# Cubic distortion of a feedback amplifier, and why the quadratic term matters

**Student:** I have a transistor stage with a known cubic coefficient, and I put feedback around it. I say the closed-loop cubic coefficient is the old one divided by a power of one plus the loop gain. Why should the quadratic coefficient enter at all?

**Lecturer:** Let us fix the premises and see what the algebra says. The forward path takes an error signal $e$ and gives an output $y$, both measured from the bias point:

$$y = a_1 e + a_2 e^2 + a_3 e^3 + \dots$$

The path has no memory, and its characteristic is analytic near $e=0$. The feedback is linear and subtracts: with input $x$,

$$e = x - f y .$$

I define $T = a_1 f$ and take $a_1>0$ and $f>0$, so that $1+T>0$. We want the coefficients in

$$y = b_1 x + b_2 x^2 + b_3 x^3 + \dots$$

**Student:** You have just assumed that $y$ has a power series in $x$. The loop defines $y$ implicitly. Who says that a series exists?

**Lecturer:** The implicit function theorem. Write $a(e)$ for the forward characteristic and set

$$F(x,y) = y - a(x - f y).$$

Then $F(0,0)=0$, and at the origin $\partial F/\partial y = 1 + f a_1 = 1+T$, which is not zero. For analytic $a$, the theorem gives one analytic solution $y(x)$ through the origin in a neighbourhood of $x=0$. Its power series is what we are about to find.

**Student:** And the dots after $a_3e^3$? A fourth-order term in the transistor might leak down into the third order.

**Lecturer:** It cannot. Since $y(0)=0$, the error also vanishes at $x=0$, so its series begins with a term proportional to $x$. Therefore $e^4$ begins at $x^4$, and higher powers of $e$ begin higher still. Through third order in $x$, the coefficients $a_1$, $a_2$ and $a_3$ suffice.

## Order by order

**Lecturer:** Write the error as $e = e_1 x + e_2 x^2 + e_3 x^3 + \dots$. The feedback equation, compared power by power, gives

$$e_1 = 1 - f b_1,\qquad e_2 = -f b_2,\qquad e_3 = -f b_3 .$$

The input contributes to the first of these and not to the others, because $x$ itself is first order. Now we need the powers of $e$:

$$e^2 = e_1^2 x^2 + 2 e_1 e_2 x^3 + \dots,\qquad e^3 = e_1^3 x^3 + \dots$$

Inserting them in the forward characteristic and comparing powers again gives

$$\begin{aligned}
b_1 &= a_1 e_1,\\
b_2 &= a_1 e_2 + a_2 e_1^2,\\
b_3 &= a_1 e_3 + 2a_2 e_1 e_2 + a_3 e_1^3 .
\end{aligned}$$

**Student:** The first order is the familiar one. $b_1 = a_1(1 - f b_1)$, so $b_1(1+T)=a_1$.

**Lecturer:** Yes, and the error follows from it:

$$b_1 = \frac{a_1}{1+T},\qquad e_1 = 1-\frac{T}{1+T} = \frac{1}{1+T}.$$

For the second order, put $e_2=-f b_2$ into the second line. Then $b_2 = -T b_2 + a_2/(1+T)^2$, and

$$b_2 = \frac{a_2}{(1+T)^3},\qquad e_2 = -\frac{f a_2}{(1+T)^3}.$$

**Student:** So the quadratic coefficient is divided by a power of $1+T$ and nothing else happens. That is my rule. By the same logic the cubic one should be $a_3/(1+T)^4$: three factors from $e_1^3$ and one from the loop.

**Lecturer:** Your counting is right for the term it covers. But the third line has another term, $2a_2e_1e_2$. Put in everything we know:

$$b_3 = -T b_3 - \frac{2 f a_2^2}{(1+T)^4} + \frac{a_3}{(1+T)^3}.$$

Collect $b_3$ on the left and divide by $1+T$:

$$b_3 = \frac{a_3}{(1+T)^4} - \frac{2 f a_2^2}{(1+T)^5}
= \frac{a_3(1+T) - 2 f a_2^2}{(1+T)^5}.$$

The first part is your direct term. The second is the second-order interaction.

## A third harmonic from a square law

**Student:** I don't trust the interaction yet. Take a transistor with an ideal square law, so $a_3=0$ and all higher coefficients vanish. Squaring a cosine gives a constant and a second harmonic. Your formula claims a third harmonic from a device that cannot make one.

**Lecturer:** The device alone cannot make one from a pure cosine. In the loop, however, its input is no longer a pure cosine. Let $x = A\cos\omega t$. The second-order part of the error is

$$e_2x^2 = \frac{e_2A^2}{2}\,(1+\cos 2\omega t).$$

The quadratic characteristic multiplies this by the first-order part $e_1A\cos\omega t$. The constant changes the amplitude at $\omega$. The other product is

$$\cos\omega t\,\cos 2\omega t = \tfrac12\left(\cos\omega t + \cos 3\omega t\right),$$

and there is your third harmonic. The feedback returns the second harmonic to the input, where the device mixes it with the fundamental.

**Student:** That explains the mechanism. I still want the factor 2 and the fifth power checked without the order-by-order bookkeeping.

**Lecturer:** Your own example permits it, because the square-law loop can be solved in closed form. With $y=a_1e+a_2e^2$, the relation $x=e+fy$ becomes

$$x = (1+T)e + f a_2 e^2 .$$

For $a_2>0$, the root that vanishes at $x=0$ is

$$e = \frac{-(1+T)+\sqrt{(1+T)^2+4fa_2x}}{2fa_2}.$$

Use $\sqrt{1+z}=1+\tfrac12 z-\tfrac18z^2+\tfrac1{16}z^3-\dots$ with $z=4fa_2x/(1+T)^2$:

$$e = \frac{x}{1+T}-\frac{fa_2x^2}{(1+T)^3}+\frac{2f^2a_2^2x^3}{(1+T)^5}-\dots$$

Since $y=(x-e)/f$, the cubic coefficient of $y$ is $-2fa_2^2/(1+T)^5$. This is the general result with $a_3=0$.

## Can the two parts cancel?

**Student:** The interaction has a minus sign. Then feedback might remove the cubic term altogether.

**Lecturer:** If $a_3$ is positive, it can. Set the numerator to zero and multiply by $a_1$, using $a_1f=T$:

$$a_1a_3(1+T)=2Ta_2^2
\quad\Longrightarrow\quad
T=\frac{a_1a_3}{2a_2^2-a_1a_3}.$$

A positive solution requires $0<a_1a_3<2a_2^2$. Take as a model a transistor whose drain current is exponential in its gate-source voltage, with bias current $I_0$ and voltage scale $V_s$. Expanding $I_0(\mathrm e^{e/V_s}-1)$ gives

$$a_1=\frac{I_0}{V_s},\qquad a_2=\frac{I_0}{2V_s^2},\qquad a_3=\frac{I_0}{6V_s^3},$$

and the condition becomes $T=\tfrac12$.

**Student:** And if $a_3$ is negative?

**Lecturer:** Then both parts of $b_3$ are negative for $a_2\neq0$, and they add in magnitude. The stage we now examine is of that kind.

## The degenerated common-source stage

**Student:** Where is the feedback in a common-source stage? I see a transistor and a resistor in its source lead, but no feedback amplifier.

**Lecturer:** The resistor does the subtraction. Let an ideal voltage source drive the gate, let $R_S$ connect the source to ground, and tie the bulk to the source. I take no gate current, no capacitances, and a drain current in saturation that depends on the gate-source voltage alone. A rise $y$ in drain current raises the source voltage by $R_Sy$. With $x$ the gate signal and $e$ the change in gate-source voltage,

$$e=x-R_Sy .$$

So $f=R_S$, $a_1$ is the transconductance, and $T=a_1R_S$. A load resistor $R_D$ turns the current into $v_{\text{out}}=-R_Dy$. It multiplies every $b_n$ by the same factor and leaves harmonic ratios unchanged.

**Student:** You need a transistor model for the three coefficients.

**Lecturer:** Let $V$ be the gate-source voltage minus the threshold voltage, and take the model

$$I=\frac{\beta}{2}\,\frac{V^2}{1+\theta V},\qquad \beta>0,\ \theta>0 .$$

Polynomial division makes the derivatives easy:

$$\frac{V^2}{1+\theta V}=\frac{V}{\theta}-\frac1{\theta^2}+\frac{1}{\theta^2(1+\theta V)} .$$

The Taylor coefficients at the bias value $V_0$ are the first derivative, half the second and one sixth of the third. With $u=\theta V_0$,

$$a_1=\frac{\beta V_0(2+u)}{2(1+u)^2},\qquad
a_2=\frac{\beta}{2(1+u)^3},\qquad
a_3=-\frac{\beta\theta}{2(1+u)^4}.$$

**Student:** How do I turn $b_3$ into a distortion figure?

**Lecturer:** For $x=A\cos\omega t$, use $\cos^3\omega t=\tfrac14(3\cos\omega t+\cos3\omega t)$. The third harmonic has amplitude $|b_3|A^3/4$ to leading order in $A$, and the fundamental has amplitude $b_1A$. Their ratio is

$$\mathrm{HD}_3=\frac{|b_3|A^2}{4b_1}.$$

**Student:** At least feedback must improve that ratio. Otherwise why accept the lower gain?

**Lecturer:** Compare at equal fundamental output amplitude $Y$, with $V_0$ held fixed by readjusting the gate bias. To leading order $A=Y/b_1$, so $\mathrm{HD}_3=|b_3|Y^2/(4b_1^3)$. Without degeneration, $a_1$ and $a_3$ take the places of $b_1$ and $b_3$. The ratio of distortion with degeneration to distortion without it is therefore

$$\rho=\frac{|b_3|}{|a_3|}(1+T)^3
=\frac{\left|1+T-2fa_2^2/a_3\right|}{(1+T)^2}.$$

For our model $fa_2^2/a_3=Ta_2^2/(a_1a_3)=-T/[u(2+u)]$. Hence

$$\rho=\frac{1+T+mT}{(1+T)^2},\qquad m=\frac{2}{u(2+u)} .$$

The condition $\rho<1$ reads $1+T+mT<1+2T+T^2$. For $T>0$, division by $T$ leaves $T>m-1$. If $m>1$, degeneration with $0<T<m-1$ makes the third harmonic worse at equal output.

## Numerical illustration

**Student:** Show me a stage where that happens.

**Lecturer:** Take a model transistor with assumed $\beta=$ 10 mA/V² and assumed $\theta=$ 0.5 V⁻¹. The bias overdrive is 0.2 V, the source resistor is 500 Ω, and the gate signal has an amplitude of 50 mV. The bias current is 0.182 mA, and the loop gain is $T=$ 0.868. The coefficients follow from the formulas above.

| Order | Transistor alone, $a_n$ | With degeneration, $b_n$ | Unit |
|---|---|---|---|
| 1 | 1.74 | 0.929 | mA/V |
| 2 | 3.76 | 0.577 | mA/V² |
| 3 | −1.71 | −0.761 | mA/V³ |

**Student:** How much of that last entry would my rule have given?

**Lecturer:** The direct part is −0.140 mA/V³, and the interaction part is −0.621 mA/V³. The interaction is 4.42 times the direct part. Your rule would predict $\mathrm{HD}_3=$ 0.00944 %, whereas the full coefficient gives 0.0512 %.

**Student:** Both are expansions. Can you test the second one against the complete model?

**Lecturer:** Yes. Let $w=V+R_SI$ be the total gate voltage minus the threshold voltage, and let $k=\beta R_S/2$. Inserting the model for $I$ and multiplying by $1+\theta V$ gives

$$(k+\theta)V^2+(1-\theta w)V-w=0 .$$

For $w>0$ the product of the roots is negative, so exactly one root is positive:

$$V=\frac{-(1-\theta w)+\sqrt{(1-\theta w)^2+4(k+\theta)w}}{2(k+\theta)},\qquad I=\frac{w-V}{R_S}.$$

Here the bias value of $w$ is 0.291 V, which exceeds the signal amplitude, so $w$ stays positive through the cycle. Fourier integrals of this full current over one period give a third-harmonic ratio of 0.0518 %, beside 0.0512 % from the cubic coefficient.

**Student:** And the comparison at equal output?

**Lecturer:** The ratio is $\rho=$ 2.90. At the same small fundamental output current, the degenerated stage has that many times the third-harmonic distortion of the stage without $R_S$. Improvement begins at $T=m-1=$ 8.52, which at this bias means a source resistor above 4910 Ω.

The distortion ratio $\rho$ at equal fundamental output is plotted against the loop gain $T$, which is varied through $R_S$ with $V_0=$ 0.2 V and $\theta=$ 0.5 V⁻¹ held fixed. With the full cubic coefficient it rises above 1, peaks close to the loop gain of our stage, and falls below 1 only beyond $T=m-1$. The direct term alone would promise an improvement at every $T>0$.

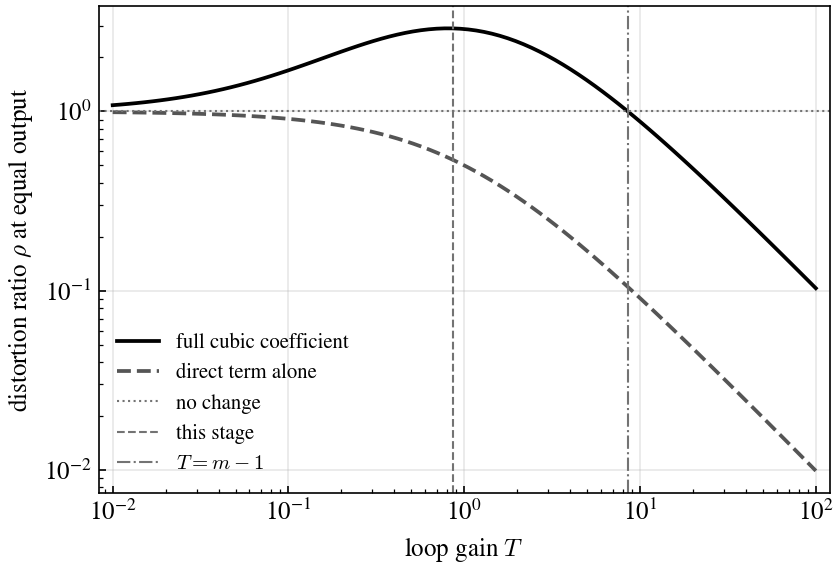

**Student:** So at this bias my resistor lowers the cubic coefficient and still worsens the distortion at equal output, because the second harmonic returns to the gate-source voltage and mixes with the fundamental.

**Lecturer:** Yes. That contribution is the term $-2fa_2^2/(1+T)^5$.